# Why does a one-sided tolerance limit on log leakage need the noncentral t distribution?

**Question.** I want an upper limit on the off-state leakage of a population of FinFETs. My variable is $x=\log_{10}(I_\mathrm{off}/1\,\mathrm{pA})$, which I take to be normal with unknown mean $\mu$ and unknown standard deviation $\sigma$. From $n$ independently drawn devices I get the mean $\bar x$ and the standard deviation $s$ (divisor $n-1$). The recipe I was given is

$$
L=\bar x+ks,\qquad k=\frac{t_c(n-1,\delta)}{\sqrt n},\qquad \delta=z_p\sqrt n ,
$$

where $t_c(\nu,\delta)$ is the $c$ quantile of the noncentral t distribution with $\nu$ degrees of freedom. With confidence $c$, the limit $L$ is supposed to lie above at least a fraction $p$ of the population. Why is $k$ not simply the normal quantile $z_p$, and is there a case small enough to work through by hand?

As an example, take three invented readings: 12, 20 and 31 pA, with $p=$ 0.9 and $c=$ 0.95.

---

**Answer.** Three devices are enough. With $n=3$ the confidence can be written with the normal distribution function and an exponential, and the result can be compared line by line with the noncentral t law.

Throughout, $\Phi$ and $\varphi$ are the standard normal distribution function and density, $\Phi(z_p)=p$, and $k>0$. The confidence is the probability, taken over repeated samples of $n$ devices, that the limit computed from the sample does its job.

## What the limit has to do

The fraction of the population below $L$ is $\Phi((L-\mu)/\sigma)$. It is at least $p$ when

$$
\bar x+ks\ \ge\ \mu+z_p\sigma .
$$

Both sides of the sample limit fluctuate: $\bar x$ may come out low, and $s$ may come out small. Define

$$
U=\frac{\sqrt n\,(\bar x-\mu)}{\sigma},\qquad R=\frac{s}{\sigma},\qquad t=k\sqrt n .
$$

Subtracting $\mu$, dividing by $\sigma$ and multiplying by $\sqrt n$ turns the condition into

$$
U+tR\ \ge\ \delta .
$$

The unknown $\mu$ and $\sigma$ have dropped out. What remains is the joint distribution of $U$ and $R$.

## Three devices: the distribution of s

Let $y_i=(x_i-\mu)/\sigma$, which are three independent standard normal variables. Rotate them to

$$
U=\frac{y_1+y_2+y_3}{\sqrt3},\qquad
V=\frac{y_1-y_2}{\sqrt2},\qquad
W=\frac{y_1+y_2-2y_3}{\sqrt6}.
$$

The rotation is orthogonal, so $U,V,W$ are again independent standard normal variables. Expanding the squares gives

$$
V^2+W^2=\sum_{i=1}^{3}(y_i-\bar y)^2=2R^2 .
$$

So $R$ depends on $V$ and $W$, while $U$ carries the mean, and the two are independent. In polar coordinates in the $(V,W)$ plane, with radius $\rho$,

$$
P(R\ge r)=\int_{\sqrt2\,r}^{\infty}\rho\,e^{-\rho^2/2}\,d\rho=e^{-r^2}.
$$

This is why I chose three devices and not two. With two, $R$ is the modulus of one normal variable and its tail is an error function. With three, the tail is a Gaussian factor that can be merged with the density of $U$.

## Three devices: the confidence in closed form

Fix $U=u$. If $u\ge\delta$, the condition holds whatever $R$ is. If $u<\delta$, it requires $R\ge(\delta-u)/t$, which has probability $e^{-(\delta-u)^2/t^2}$. Averaging over $u$ gives the confidence

$$
C(t,\delta)=\Phi(-\delta)+\int_{-\infty}^{\delta}\varphi(u)\,e^{-(\delta-u)^2/t^2}\,du .
$$

Substitute $w=\delta-u$ and define

$$
g=\frac{t}{\sqrt{t^2+2}} .
$$

Completing the square gives

$$
\frac{(\delta-w)^2}{2}+\frac{w^2}{t^2}
=\frac{(w-g^2\delta)^2}{2g^2}+\frac{\delta^2}{t^2+2}.
$$

The first term on the right is the exponent of a normal density with mean $g^2\delta$ and standard deviation $g$. Integrating it over $w>0$ gives the factor $g\,\Phi(g\delta)$. Therefore

$$
\boxed{\,C(t,\delta)=\Phi(-\delta)+g\,\Phi(g\delta)\,e^{-\delta^2/(t^2+2)},\qquad t=\sqrt3\,k,\quad \delta=\sqrt3\,z_p\,}
$$

Two limits check the ends. As $k\to0$, $g\to0$ and $C\to\Phi(-\delta)$, the probability that $\bar x$ alone lies above the population quantile. As $k\to\infty$, $g\to1$ and $C\to\Phi(-\delta)+\Phi(\delta)=1$.

In between, the integrand in the first expression for $C$ grows with $t$ at every $u<\delta$, so $C$ is strictly increasing. Each $c$ between $\Phi(-\delta)$ and 1 therefore has one positive solution $k$.

## The median, where k is explicit

For $p=1/2$ we have $z_p=\delta=0$, and the boxed formula reduces to $C=(1+g)/2$. Setting $C=c$ gives $g=2c-1$. Since $t^2=2g^2/(1-g^2)$,

$$
k=\frac{2c-1}{\sqrt{6c(1-c)}}\qquad(p=\tfrac12,\ c>\tfrac12).
$$

At $c=$ 0.95 this is $k=$ 1.686. With $\delta=0$ the noncentral t law becomes the ordinary Student law, so this is the Student quantile for two degrees of freedom, divided by $\sqrt3$.

## Your example

For $p=$ 0.9, the normal quantile is $z_p=$ 1.282 and $\delta=$ 2.220. Solving $C(t,\delta)=c$ for $c=$ 0.95 gives

- $t=$ 10.66
- $k=t/\sqrt3=$ 6.155

You can check this by inserting it: $g=$ 0.9913, the first term of $C$ is 0.01322, the second is 0.9368, and they add up to the required confidence.

The three readings give $\bar x=$ 1.291 and $s=$ 0.2063. Hence $L=$ 2.560. Because the logarithm is increasing, the limit carries over to the leakage itself:

$$
I_L=10^{L}\ \mathrm{pA},
$$

which is 363 pA.

With $k=z_p$ you would have obtained 35.9 pA, lower by a factor of 10.1. The boxed formula also gives the confidence of that choice: insert $t=\delta$ to find $C=$ 0.415. A limit built with $z_p$ would thus miss its target in more than half of all samples of three. The quantile $z_p$ is the right multiplier for known $\mu$ and $\sigma$; it makes no allowance for errors in $\bar x$ and $s$.

## Comparison with the general statement

For any $n\ge2$, the condition $U+tR\ge\delta$ can be rearranged as

$$
T=\frac{\delta-U}{R}\ \le\ t=k\sqrt n .
$$

Here $-U$ is standard normal. For normal samples, $(n-1)R^2$ is an independent chi-square variable with $\nu=n-1$ degrees of freedom. A standard normal variable plus $\delta$, divided by the square root of an independent chi-square variable over its degrees of freedom, is the definition of a noncentral t variable. So $P(T\le k\sqrt n)=c$ means $k\sqrt n=t_c(n-1,\delta)$, which is your recipe.

To see the three-device formula emerge from this law, condition on $R=r$ this time. The noncentral t distribution function is

$$
F_{\nu,\delta}(t)=\int_0^\infty \Phi(tr-\delta)\,f_\nu(r)\,dr,\qquad
f_\nu(r)=\frac{2(\nu/2)^{\nu/2}}{\Gamma(\nu/2)}\,r^{\nu-1}e^{-\nu r^2/2}.
$$

For $\nu=2$ the density is $f_2(r)=2r\,e^{-r^2}$, in agreement with the tail found above. Integration by parts gives

$$
F_{2,\delta}(t)=\Phi(-\delta)+t\int_0^\infty\varphi(tr-\delta)\,e^{-r^2}\,dr .
$$

With $w=tr$, and $\varphi$ even, this is the integral already solved. Hence $F_{2,\delta}(t)=C(t,\delta)$ for all $t>0$: the small model and the general statement agree identically. Numerically, the general integral at $\nu=2$ and $t=$ 10.66 returns 0.9500.

## What happens for a more demanding fraction

At $n=3$ and $c=$ 0.95, the formula gives:

| $p$ | $z_p$ | $k$ | confidence if $k=z_p$ |
|---|---|---|---|
| 0.5 | 0 | 1.686 | 1/2 |
| 0.9 | 1.282 | 6.155 | 0.415 |
| 0.99 | 2.326 | 10.55 | 0.387 |

In the first row, $k=z_p=0$ leaves $\bar x$ as the limit, and $\bar x$ is equally likely to lie on either side of the median.

The confidence $C$ is plotted against the multiplier $k$ for $n=3$ and the three fractions $p$ in the table. Each curve meets the horizontal line $c=$ 0.95 at the tabulated $k$, and this crossing moves to larger $k$ as $p$ increases. At the vertical line, which marks $k=z_p$ for $p=$ 0.9, the curve for that fraction is still below 1/2.

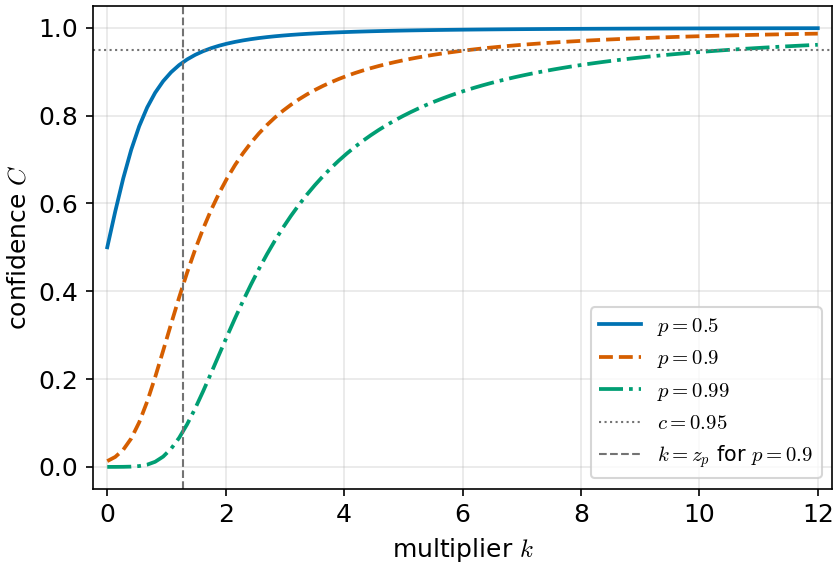

The limit $p\to1$ shows what drives the last column. Put $k=\kappa z_p$ with fixed $\kappa>0$, so that $t=\kappa\delta$. As $\delta\to\infty$, $g\to1$ and

$$
C\to e^{-1/\kappa^2}=P\!\left(s\ge\frac{\sigma}{\kappa}\right).
$$

In this limit the error of the mean no longer matters, and the confidence is the probability that $s$ is not too small. For $\kappa=1$ it tends to $1/e$, or 0.368. Requiring confidence $c$ instead gives

$$
\frac{k}{z_p}\to\frac{1}{\sqrt{\ln(1/c)}}\qquad(n=3,\ p\to1),
$$

which is 4.415 for $c=$ 0.95. Even for a remote quantile, the multiplier does not approach $z_p$: its ratio to $z_p$ is set by how often three devices underestimate the spread.

So the noncentral t law does two jobs at once. Its numerator contains the error of the mean and the distance $\delta$ to the quantile you want to cover; its denominator contains the error of the standard deviation. The premises are independent draws from one normal population of log leakage, with both parameters estimated from the same sample.